Line density and the figure of merit: from laboratory to synchrotron precision in monoclinic ZrO2

Conventions and premises

Let Q = 1/d², without factors of 2π, so that Q = 4 sin²θ/λ². Reciprocal-lattice points have density V, the volume of the primitive direct cell. A sphere of radius √Q therefore contains about (4π/3)V Q^(3/2) points when it is large compared with the reciprocal cell. If m symmetry-related points share one powder line, the number of distinct lines up to Q is

N(Q) ≈ 4πV Q^(3/2)/(3m).

Substituting Q and differentiating with respect to 2θ, in radians, gives the line density

dN/d(2θ) = 16πV sin²θ cosθ/(mλ³).

Its maximum lies at tan²θ = 2, that is, at 2θ = 109.5°, whatever V, m and λ are. For a monoclinic cell with unique axis b, a general reflection has m = 4.

For the first 20 observed lines, let Q20 and 2θ20 be the position of the last one, and let N20 be the number of distinct lines that the proposed cell allows up to that position. The figures of merit are

M20 = Q20/(2⟨|ΔQ|⟩N20),  F20 = 20/(⟨|Δ2θ|⟩N20),

where Δ is observed minus calculated position and the averages run over the 20 lines. In F20 the angle is in degrees, so F20 has the unit 1/degree.

The model

Monoclinic ZrO2 is represented by a model primitive cell with assumed edges a = 5.1 Å, b = 5.2 Å, c = 5.3 Å and assumed angle β = 99°. Its volume is 139 Å³. The 20th observed line lies at an assumed Q20 = 0.25 Å⁻². Systematic absences are not removed.

Enumerating the indices gives N20 = 25, whereas the smooth law gives 18.2. Division by 4 undercounts the h0l and 0k0 lines, whose multiplicity is 2. The enumerated count is therefore used for the figures of merit, and the smooth law for trends.

The laboratory pattern has an assumed wavelength of 1.5 Å and an assumed mean angular error δ = 0.02°, the same at every angle. The observed lines are taken to be distributed in Q in proportion to √Q, as the smooth law requires.

Question

Predict the sign and size of the response of M20 and F20, and of the line density where it changes, to each of these changes:

(a) The mean angular error falls to an assumed synchrotron value of 0.002°, at the same wavelength.
(b) After change (a), the wavelength is halved to an assumed 0.75 Å, at the same angular error.
(c) The laboratory pattern is indexed with a cell whose edge a is doubled. Each line keeps its original assignment, with h replaced by 2h.
(d) The laboratory pattern is compared with an unrelated cell that has the same N20. The angular error is then reduced as in (a).

Reasoning

(a) The line positions and N20 do not depend on the precision, so the line density stays the same. Both discrepancies fall by the ratio of the angular errors. M20 and F20 rise by the inverse of that ratio, a factor of ten.

(b) At a fixed angle the line density varies as λ⁻³ and rises eightfold. A given line, however, keeps its Q and moves to a lower angle. For that line

dQ/d(2θ) = 2√Q cosθ/λ.

Halving λ doubles 1/λ and also increases cosθ, because sinθ = λ√Q/2 decreases. The same angular error thus becomes more than twice as large in Q, and M20 falls to less than half. The line density at the 20th line, (dN/dQ) dQ/d(2θ), more than doubles for the same reason. F20 contains neither Q nor λ at given δ and N20, so it does not change.

(c) The volume doubles, and the smooth law doubles both the line density and N20. The discrepancies are unchanged because the assignments are unchanged. M20 and F20 should both fall by about half, although every observed line is still indexed.

(d) Treat the calculated lines of the unrelated cell as randomly placed, independently of the observed ones, with a density ρ(Q) that varies little over one spacing. The probability that no calculated line lies within a distance x on either side of an observed line is exp(−2ρx). Integrating this over x from 0 to ∞ gives a mean distance of 1/(2ρ) to the nearest line. If the observed lines have a density proportional to ρ, their average discrepancy is

∫₀^Q20 (ρ/N20) · 1/(2ρ) dQ = Q20/(2N20).

Inserting this value into M20 gives 1. Small measurement errors shift the observed lines relative to a random set and leave this average unchanged. Better data therefore raise M20 for the correct cell, but not for the unrelated one.

The same argument in 2θ gives a mean discrepancy of 2θ20/(2N20), hence F20 = 40/(2θ20), with 2θ20 in degrees. This reference value depends on the wavelength, whereas that of M20 does not.

Calculation

For the correct cell, write s = sinθ20 = λ√Q20/2 and c = cosθ20. To first order in δ, now in radians, |ΔQ| = δ · 2√Q cosθ/λ. Averaging over the √Q distribution, with x = Q/Q20, gives

⟨|ΔQ|⟩ = (3δ√Q20/λ) ∫₀¹ x√(1 − s²x) dx.

The substitution y = 1 − s²x evaluates the integral as 2(2 − 5c³ + 3c⁵)/(15s⁴). Therefore

M20 = 5s⁵/[2N20 δ(2 − 5c³ + 3c⁵)].

The laboratory pattern has 2θ20 = 44.0°, M20 = 30.1 and F20 = 40.0 per degree.

(a) M20 rises to 301 and F20 to 400 per degree. Both increase by the predicted factor of ten.

(b) The 20th line moves to 2θ20 = 21.6°. M20 falls to 145, which is 0.482 times its value in (a), while F20 stays at 400 per degree. The line density at the 20th line increases by a factor of 2.12. Changes (a) and (b) together raise M20 by a factor of 4.82, compared with ten for F20.

(c) Enumeration with the doubled edge gives N20 = 48. Relative to the laboratory pattern, M20 falls to 15.7 and F20 to 20.8 per degree. Both are multiplied by 0.521, close to the factor 1/2 from the smooth law.

(d) The expected discrepancy is 0.00500 Å⁻², compared with 1.66 × 10⁻⁴ Å⁻² for the correct cell. The corresponding figures are M20 = 1 and F20 = 0.908 per degree, and they stay there when the angular error is reduced. At the shorter wavelength of (b), the reference value of F20 would be 1.85 per degree.

Summary of the model's figures

Case | M20 | F20 (1/degree)
Laboratory, correct cell | 30.1 | 40.0
(a) Smaller angular error | 301 | 400
(b) Then half the wavelength | 145 | 400
(c) Laboratory, doubled edge | 15.7 | 20.8
(d) Laboratory, unrelated cell | 1 | 0.908

The ratio of M20 for the correct cell to M20 for the unrelated cell thus grows from 30.1 to 301 in change (a), and falls back to 145 when the wavelength is halved. At fixed angular error, the shorter wavelength lowers this contrast in M20.

The wavelength λ is varied in the plot of M20, with Q20 = 0.25 Å⁻² held fixed and angular errors δ of 0.02° and 0.002° for the correct cell, and of 0.02° for the cell with the doubled edge. All three curves fall towards shorter wavelengths, while the expected value for an unrelated cell stays at 1. The smaller angular error lifts the curve of the correct cell by the same factor at every wavelength.

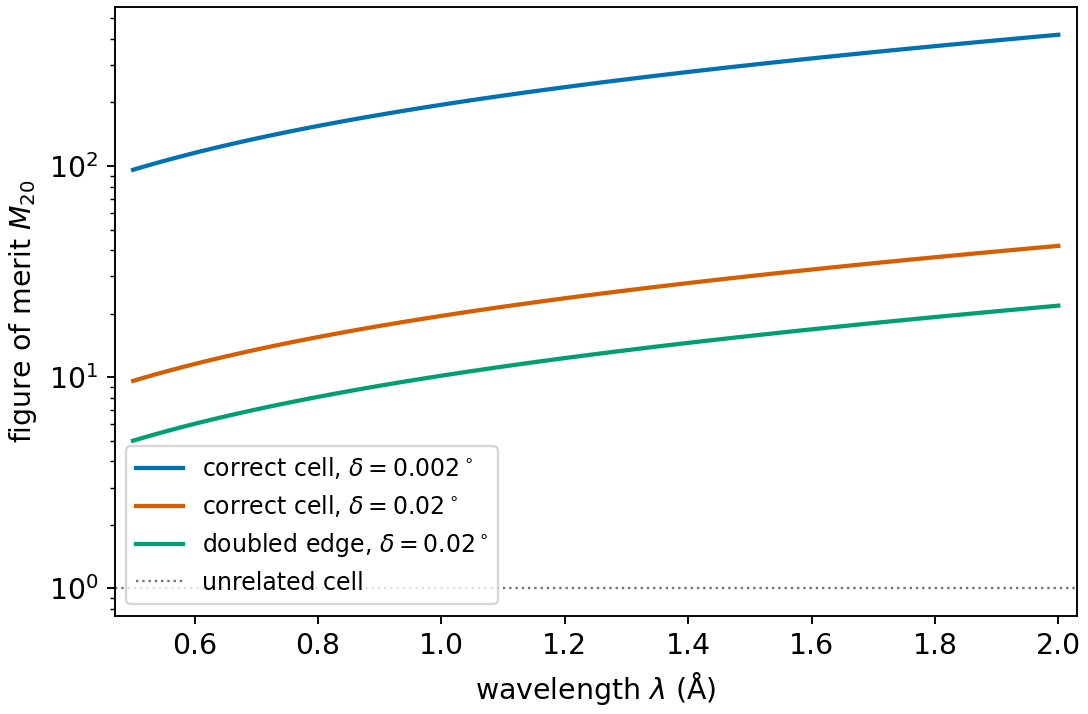

